# The largest droplet that vapour can lift above a wide melt

A melt that evaporates into vacuum sends a stream of atoms upward. A droplet in that stream takes up their momentum while gravity pulls it down. We derive the upward force, and from it the largest radius that the vapour can support. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The surface of the melt is the plane $z=0$, and $z$ points upward. Gravity has magnitude $g$ and points downward. An atom has velocity $\mathbf v=v\,\hat{\mathbf s}$, where the unit vector $\hat{\mathbf s}$ makes the polar angle $\theta$ with the $+z$ axis and has azimuth $\phi$. The element of solid angle is $d\Omega=\sin\theta\,d\theta\,d\phi$. The distribution $f(\mathbf v)$ is defined so that $f\,d^3v$ is the number of atoms per unit volume with velocities in $d^3v=v^2\,dv\,d\Omega$.

1. **Vapour.** The melt has a uniform temperature $T$. Its saturated vapour is a classical monatomic ideal gas with atomic mass $m$, pressure $p$ and number density $n=p/(k_BT)$, where $k_B$ is Boltzmann's constant. Throughout, $p$ means this equilibrium vapour pressure.
2. **Surface.** Every atom that strikes the melt condenses. The melt emits in the same way whether or not vapour stands above it.
3. **Free-molecular flight.** Atoms move in straight lines at constant speed and do not collide with one another. There is no background gas, and the surroundings return no atoms.
4. **Wide source.** The melt is treated as an infinite plane. Section 8 replaces it by a disc and finds the condition for this limit.
5. **Droplet.** The droplet is a sphere of radius $a$ and uniform mass density $\rho$. It is at rest with its centre at a height $h>a$, and it captures every atom that strikes it.
6. **Re-emission.** The droplet emits atoms at the rate at which it captures them, so its mass is constant. The emission is isotropic: the number and the speeds of the emitted atoms are the same for every direction.
7. **Forces.** The droplet is acted on by its weight and by its exchange of atoms with the vapour, and by nothing else.

## 2. The velocity distribution above the melt

First imagine the melt enclosed with its saturated vapour. In equilibrium the vapour has the Maxwell distribution

$$
f_0(v)=n\left(\frac{b}{\pi}\right)^{3/2}e^{-bv^2},\qquad b=\frac{m}{2k_BT}. \tag{1}
$$

> **Predict.** The enclosure is now opened to vacuum. Which part of this distribution survives? Does the density fall with height?

By premise 2 the melt reflects nothing. In equilibrium, therefore, all the upward-moving atoms at the surface have just evaporated, and the emitted atoms make up the upward half of $f_0$. By the same premise, this emission continues unchanged when the enclosure is opened. The downward half is lost, because nothing sends atoms back.

In collisionless flight the distribution is constant along each trajectory, by Liouville's theorem. Take any point above the melt and trace an upward velocity backward. The straight line ends on the infinite plane, where the distribution is $f_0$. A downward velocity traced backward leads to empty space. Hence

$$
f(\mathbf v)=\begin{cases}f_0(v), & v_z>0,\\ 0, & v_z<0.\end{cases} \tag{2}
$$

This half-Maxwellian has density $n/2$ at every height.

Inserting the droplet does not change the distribution of the atoms that arrive at it. A sphere is convex, so it neither blocks an atom on its way to another part of its own surface nor recaptures an atom it has emitted. The atoms it emits condense on the melt or escape, and they scatter no others.

## 3. Splitting the stream into beams

Since $f_0$ does not depend on direction, each integral that we need separates into a speed part and an angular part. The speed parts follow from the Gaussian integrals

$$
\int_0^\infty v^3e^{-bv^2}dv=\frac{1}{2b^2},\qquad \int_0^\infty v^4e^{-bv^2}dv=\frac{3\sqrt\pi}{8\,b^{5/2}}.
$$

Inserting them with the prefactor of Eq. (1) gives

$$
4\pi\int_0^\infty v^3f_0\,dv=\frac{2n}{\sqrt{\pi b}}=n\bar v,\qquad
4\pi m\int_0^\infty v^4f_0\,dv=\frac{3mn}{2b}=3p,
$$

where $\bar v=\sqrt{8k_BT/(\pi m)}$ is the mean speed.

Call the atoms with directions inside one element $d\Omega$ a beam. Those with speeds in $dv$ cross a unit area held perpendicular to the beam at the rate $v\,f_0\,v^2\,dv\,d\Omega$, and each carries the momentum $mv\,\hat{\mathbf s}$. Integrating over speed gives the number flux $dj$ and the momentum flux $d\boldsymbol\Pi$ of one upward beam:

$$
dj=\frac{n\bar v}{4\pi}\,d\Omega,\qquad d\boldsymbol\Pi=\frac{3p}{4\pi}\,\hat{\mathbf s}\,d\Omega. \tag{3}
$$

To find what a body captures from a beam, multiply these fluxes by the area that the body presents to it.

> **Predict.** A horizontal plate absorbs every atom that reaches its underside. Is the upward force per unit area from these impacts $p$, $p/2$ or $p/4$?

A unit horizontal area presents the area $\cos\theta$ to a beam. The number of atoms that it receives per unit time is

$$
J=\frac{n\bar v}{4\pi}\,2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\frac{n\bar v}{4}=\frac{p}{\sqrt{2\pi mk_BT}}. \tag{4}
$$

This is the Hertz–Knudsen evaporation flux. For the upward momentum a second factor $\cos\theta$ enters, the vertical component of $\hat{\mathbf s}$:

$$
P_{zz}=\frac{3p}{4\pi}\,2\pi\int_0^{\pi/2}\cos^2\theta\sin\theta\,d\theta=\frac{3p}{2}\cdot\frac13=\frac p2. \tag{5}
$$

The impacts on the plate give $p/2$. The two cosines have different origins, one in the presented area and one in the direction of the momentum.

## 4. The force of capture on a sphere

> **Predict.** Replace a horizontal plate of area $\pi a^2$ by a sphere of radius $a$. Which of the two cosines disappears? Does the force rise or fall?

A sphere presents the same area $\pi a^2$ to every beam, so the cosine of the presented area disappears. The capture rate is

$$
\dot N=\pi a^2\,\frac{n\bar v}{4\pi}\,2\pi\int_0^{\pi/2}\sin\theta\,d\theta=\pi a^2\,\frac{n\bar v}{2}=2\pi a^2J. \tag{6}
$$

The sphere collects twice as many atoms as the plate.

A captured atom gives up all its momentum, so a beam exerts the force $\pi a^2\,d\boldsymbol\Pi$. The horizontal components cancel between beams of opposite azimuth. The vertical components keep one factor $\cos\theta$ and add up to

$$
F_{\rm cap}=\pi a^2\,\frac{3p}{4\pi}\,2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta
=\pi a^2\cdot\frac{3p}{2}\cdot\frac12=\frac34\,p\,\pi a^2. \tag{7}
$$

The force is $3/2$ times that on the plate. It has risen by less than the capture rate because the additional atoms come preferentially from oblique beams, which carry less vertical momentum per atom.

> **Predict.** Why do $T$ and $m$ not appear in Eq. (7)?

Divide the force by the capture rate to obtain the mean upward momentum per captured atom:

$$
\frac{F_{\rm cap}}{\dot N}=\frac{3p}{8J}=\frac38\sqrt{2\pi mk_BT}. \tag{8}
$$

At fixed $p$, this momentum grows as $\sqrt{mT}$, while the capture rate falls as $1/\sqrt{mT}$. Their product is independent of both. The temperature of the melt acts on the force through the vapour pressure $p$.

## 5. A second route, over the surface

We now add the same momentum element by element over the sphere. This checks Eq. (7) and shows where the atoms land, which we need for the recoil.

Label a surface element by the angle $\psi$ from the lowest point of the sphere, so that $\psi=0$ at the bottom and $\psi=\pi$ at the top. Its inward normal $\hat{\mathbf e}$ makes the angle $\psi$ with $+z$. Choose the horizontal axes so that $\hat{\mathbf e}=(\sin\psi,0,\cos\psi)$.

> **Predict.** Every incident atom moves upward. Does any of them strike the upper half of the sphere?

A beam strikes the element if $\hat{\mathbf s}\cdot\hat{\mathbf e}>0$, and it contains atoms if $s_z>0$. To impose both conditions, measure a polar angle $\chi$ from the $y$ axis and an azimuth $\eta$ from the $z$ axis:

$$
\hat{\mathbf s}=(\sin\chi\sin\eta,\ \cos\chi,\ \sin\chi\cos\eta),\qquad d\Omega=\sin\chi\,d\chi\,d\eta.
$$

Then $s_z=\sin\chi\cos\eta$ and $\hat{\mathbf s}\cdot\hat{\mathbf e}=\sin\chi\cos(\eta-\psi)$. Both are positive for $0<\chi<\pi$ and $\psi-\pi/2<\eta<\pi/2$.

A unit area of the element presents the area $\hat{\mathbf s}\cdot\hat{\mathbf e}$ to a beam. By Eq. (3), the number flux onto it is

$$
j(\psi)=\frac{n\bar v}{4\pi}\int_0^\pi\sin^2\chi\,d\chi\int_{\psi-\pi/2}^{\pi/2}\cos(\eta-\psi)\,d\eta.
$$

The first integral is $\pi/2$ and the second is $1+\cos\psi$, so

$$
j(\psi)=\frac J2\,(1+\cos\psi). \tag{9}
$$

The flux is $J$ at the bottom, $J/2$ at the equator and zero at the top. Oblique beams do reach the upper half. Integration with the area element $2\pi a^2\sin\psi\,d\psi$ gives $2\pi a^2J$, in agreement with Eq. (6).

The upward force per unit area follows from the momentum flux in Eq. (3), with the extra factor $s_z$:

$$
t_z(\psi)=\frac{3p}{4\pi}\int_0^\pi\sin^3\chi\,d\chi\int_{\psi-\pi/2}^{\pi/2}\cos\eta\,\cos(\eta-\psi)\,d\eta.
$$

The first integral is $4/3$. For the second, write the integrand as $\tfrac12[\cos\psi+\cos(2\eta-\psi)]$, which integrates to $\tfrac12[(\pi-\psi)\cos\psi+\sin\psi]$. Thus

$$
t_z(\psi)=\frac{p}{2\pi}\left[(\pi-\psi)\cos\psi+\sin\psi\right]. \tag{10}
$$

At the bottom this equals $p/2$, the plate result of Eq. (5). Summing over the sphere gives

$$
F_{\rm cap}=p\,a^2\int_0^\pi\left[\tfrac12(\pi-\psi)\sin2\psi+\sin^2\psi\right]d\psi
=p\,a^2\left(\frac\pi4+\frac\pi2\right)=\frac34\,p\,\pi a^2,
$$

where the first term was integrated by parts. The two routes agree.

## 6. The recoil of re-emission

> **Predict.** The droplet emits as many atoms as it captures. Does their recoil change the force? Would the answer be the same if each atom left from the place where it landed?

Under premise 6, the momentum emitted per unit time and solid angle has the same magnitude in every direction. The total is proportional to the integral of $\hat{\mathbf s}$ over the full sphere of directions, in which opposite directions cancel:

$$
\int_{4\pi}\hat{\mathbf s}\,d\Omega=\mathbf 0.
$$

The recoil vanishes, whatever the speeds of the emitted atoms. The whole force of the vapour is therefore

$$
\boxed{F=\frac34\,p\,\pi a^2.} \tag{11}
$$

A surface whose elements all emit alike, each symmetrically about its normal, satisfies premise 6. By Eq. (6), its emitted flux is $\dot N/(4\pi a^2)=J/2$ everywhere.

For the second question, replace premise 6 for the moment by local re-emission. Let each element emit the flux $j(\psi)$ that it receives, as a half-Maxwellian of temperature $T_s$. The mean normal momentum of an emitted atom is the ratio of Eq. (5) to Eq. (4), evaluated at $T_s$:

$$
q=\tfrac12\sqrt{2\pi mk_BT_s}.
$$

The recoil acts along the inward normal, whose vertical component is $\cos\psi$. With Eq. (9) and $qJ=\tfrac12p\sqrt{T_s/T}$,

$$
F_{\rm rec}=\pi a^2qJ\int_0^\pi(1+\cos\psi)\cos\psi\sin\psi\,d\psi
=\frac23\,\pi a^2qJ=\frac13\,p\,\pi a^2\sqrt{\frac{T_s}{T}}.
$$

For $T_s=T$, local re-emission would raise the coefficient from $3/4$ to $13/12$. Isotropy is thus a premise separate from complete capture, and Eq. (11) uses both. From here on we return to premise 6.

## 7. The balance against weight

The weight of the droplet is

$$
W=\frac43\,\pi a^3\rho g.
$$

Equation (11) already counts all the momentum exchanged with the vapour, so no separate buoyancy term is to be added.

> **Predict.** Does the balance set a largest or a smallest radius? Build a length from $p$, $\rho$ and $g$, and then find its coefficient.

The force grows as $a^2$ and the weight as $a^3$, so their ratio falls as the droplet grows:

$$
\frac FW=\frac{\tfrac34\,p\,\pi a^2}{\tfrac43\,\pi a^3\rho g}=\frac{9p}{16\,\rho g\,a}. \tag{12}
$$

A droplet released from rest starts to rise when $F>W$, that is, when

$$
\boxed{a<a_{\max}=\frac{9p}{16\,\rho g}.} \tag{13}
$$

At $a=a_{\max}$ the forces balance, and a larger droplet starts to fall. Newton's second law gives the initial upward acceleration as $g\,(a_{\max}/a-1)$. The length $p/(\rho g)$ is the height of a column of the droplet's liquid whose hydrostatic pressure is $p$, and the limiting radius is $9/16$ of it. Equation (13) holds under premises 1 to 7.

## 8. A melt of finite width

> **Predict.** Above an infinite plane the force is independent of height. Can a finite melt at the same temperature lift a larger droplet? What fixes the height at which a smaller one hovers?

Let the melt cover part of the plane $z=0$, and let the rest of the plane absorb atoms and emit none. A trajectory that ends on the droplet now carries $f_0$ if it starts on the melt, and nothing otherwise. Every trajectory that has been emptied carried upward momentum, so the upward force cannot exceed Eq. (11). Above a flat melt of any outline, a droplet at rest can therefore be lifted only if $a<a_{\max}$.

Now take a disc of radius $R$ with the droplet on its axis. The distance from the centre of the droplet to the rim is $\sqrt{R^2+h^2}$. We take $a$ to be much smaller than this distance and work in the limit in which every point of the droplet sees the rim in the same directions. The occupied beams then fill the cone $\theta<\theta_0$, with $\tan\theta_0=R/h$. Changing the upper limit in Eq. (7) gives

$$
F(h)=\pi a^2\,\frac{3p}{2}\int_0^{\theta_0}\cos\theta\sin\theta\,d\theta
=\frac34\,p\,\pi a^2\sin^2\theta_0
=\frac34\,p\,\pi a^2\,\frac{R^2}{R^2+h^2}. \tag{14}
$$

The force falls short of the infinite-plane value by the fraction $h^2/(R^2+h^2)$, which is less than $(h/R)^2$. "Close above a wide source" therefore means $a<h\ll R$.

Setting $F(h)=W$ gives the radius that is in balance at height $h$:

$$
a_{\rm bal}(h)=a_{\max}\,\frac{R^2}{R^2+h^2}. \tag{15}
$$

Solving instead for the height, a droplet with $a<a_{\max}$ is in balance at

$$
h_*=R\sqrt{\frac{a_{\max}}{a}-1}, \tag{16}
$$

provided that $h_*>a$, as premise 5 requires. The force in Eq. (14) decreases with height while the weight is constant. A droplet at rest on the axis below $h_*$ is pushed up, and one above $h_*$ is pulled down, so the net force is restoring along the axis.

## 9. Numerical illustration: copper droplets above a 2 Pa melt

Take $p$ = 2 Pa, $g$ = 9.81 m/s² and the copper atomic mass $m$ = 63.55 amu. The remaining inputs are assumed parameters of a model melt: a droplet density $\rho$ = 8000 kg/m³, a temperature $T$ = 1550 K, a melt radius $R$ = 2 mm and a hard-sphere atomic diameter $d$ = 0.3 nm. The results below belong to this model.

> **Predict.** Which of these inputs enter the limiting radius? Is that radius nearer to a nanometre, ten micrometres or a millimetre?

Equation (13) needs $p$, $\rho$ and $g$. The length $p/(\rho g)$ is 25.5 μm, and so

**$a_{\max}$ = 14.3 μm.**

A droplet of this radius has a mass of 9.87 × 10⁻¹¹ kg and a weight of 9.68 × 10⁻¹⁰ N.

We can recover this force by counting atoms. Equation (4) gives an evaporation flux of 1.68 × 10²² atoms per square metre per second. By Eq. (6) the droplet captures 2.17 × 10¹³ atoms per second, and by Eq. (8) each brings a mean upward momentum of 4.47 × 10⁻²³ kg m/s. The product is 9.68 × 10⁻¹⁰ N, equal to the weight.

To compare the model with premise 3, use the mean free path of an equilibrium hard-sphere gas, $\lambda=1/(\sqrt2\,\pi d^2n)$. The saturated vapour, which is twice as dense as the stream of Eq. (2), has $n$ = 9.35 × 10¹⁹ atoms per cubic metre and $\lambda$ = 26.8 mm. This length is more than ten times the melt radius and more than a thousand times $a_{\max}$.

To compare it with premise 4, place the droplet on the axis at $h$ = 0.2 mm. Equation (15) gives a balanced radius of 14.2 μm at this height, which is 0.99 % below $a_{\max}$.

Finally, release a droplet of radius 10 μm from rest at the same point. The vapour force on it is 1.42 times its weight, so it starts to rise. By Eq. (16), the height at which the vapour can hold it at rest is 1.32 mm above the melt.

The plot below shows the balanced radius of Eq. (15) against height for $p$ = 2 Pa, $\rho$ = 8000 kg/m³ and $R$ = 2 mm: a droplet at rest on the axis starts to rise if its radius lies below the curve and to fall if it lies above. The curve approaches $a_{\max}$ = 14.3 μm for $h\ll R$ and has dropped to half of that value at $h=R$. It crosses the line of the 10 μm droplet at $h_*$ = 1.32 mm, and on either side of this height the net force on that droplet points back towards it.

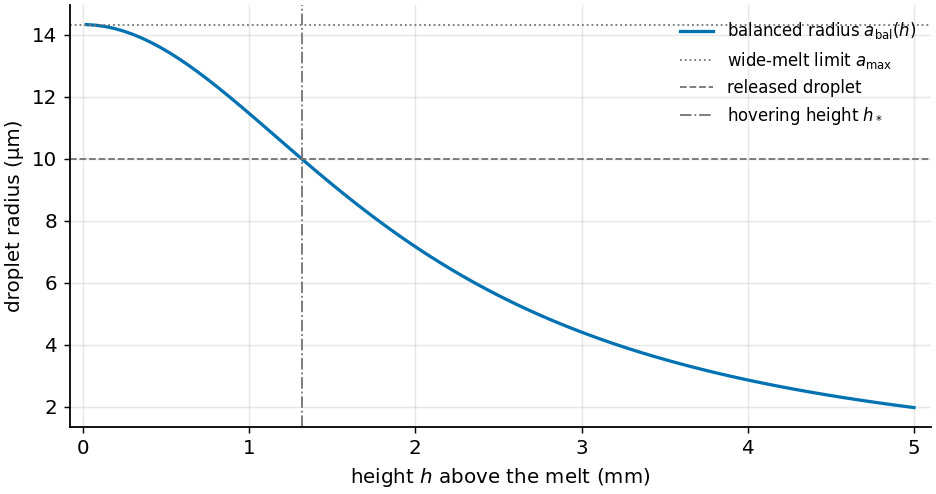

